Two parallel H₂ molecules repel partly because their electrons can trade places. Call this first-order exchange energy $E_{exch}$, here calculated from Hartree–Fock orbitals. The approximation $E_{exch}(S^2)$ allows only one trade between the molecules at a time. How many trades lie behind what it misses? The answer is hidden in a slope. The overlap $s$ of the two molecules' occupied orbitals sets the horizontal scale.

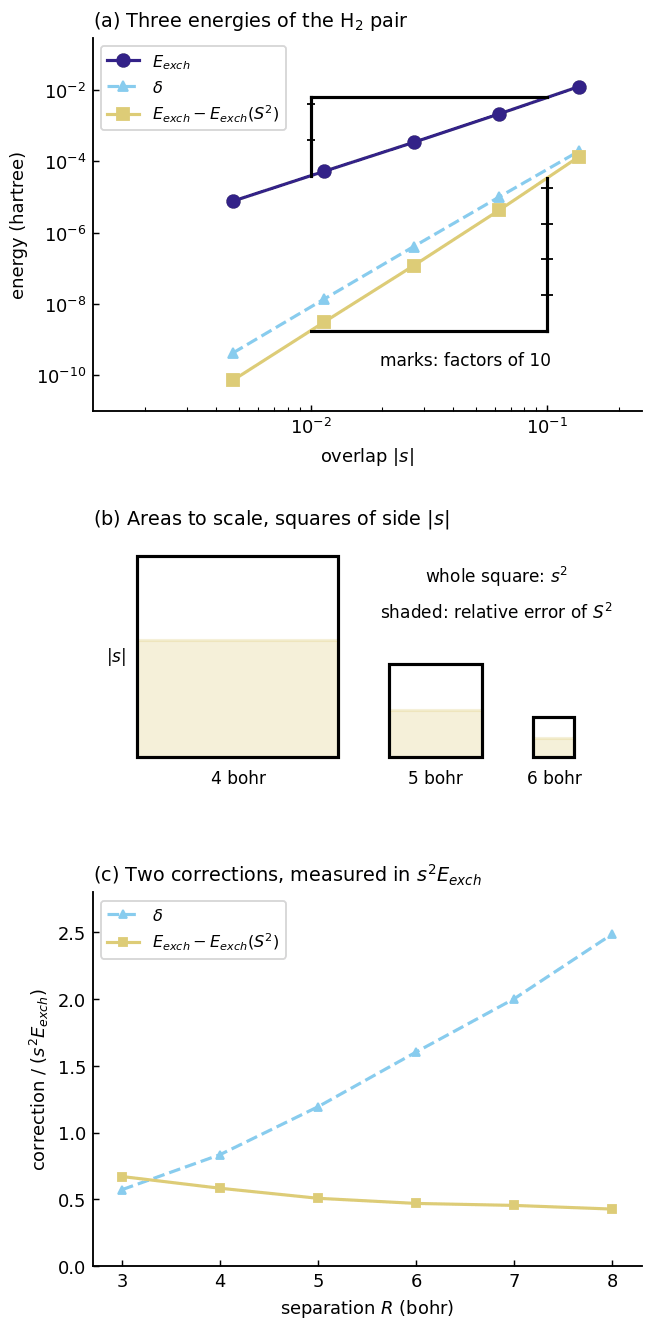

**1. Turn slope into a power.** On two logarithmic axes, $y=Cs^n$ is a straight line of slope $n$. Each black triangle in (a) is one factor of 10 wide, so its height in factors of 10 is $n$. Count the full steps between marks, starting at the lower end of each vertical side, and ignore the short remainder for now.

**2. Turn the power into a count.** Each trade puts two orbitals in the other molecule's place, which costs roughly two powers of $s$. Halve your step counts to get the leading number of trades behind the dark blue and yellow lines. Yellow, the missed part, needs exactly one more than dark blue.

**3. Find the prefactor.** One more trade means a relative error of about $c\,s^2$. In (b), $c$ is the shaded fraction of a square. At 5 bohr it is about one half, and the second point from the right in (a) gives $|s|\approx0.06$:

$$0.5\times0.06^2\approx0.002,$$

or about 0.2%.

**4. Test the power.** Panel (c) divides out $s^2E_{exch}$, so an exact extra $s^2$ would give a level line. Overlap shrinks towards the right. Yellow sinks gently, so its extra power is slightly above 2. Light blue climbs, so its extra power is below 2.

That light blue $\delta$ is a separate correction, needed because Hartree–Fock functions are not exact states of the single molecules. $E_{exch}$ leaves it out, and from 4 bohr outwards it exceeds the yellow correction. Adding the missed trades alone therefore doesn't complete the energy of the antisymmetrized pair.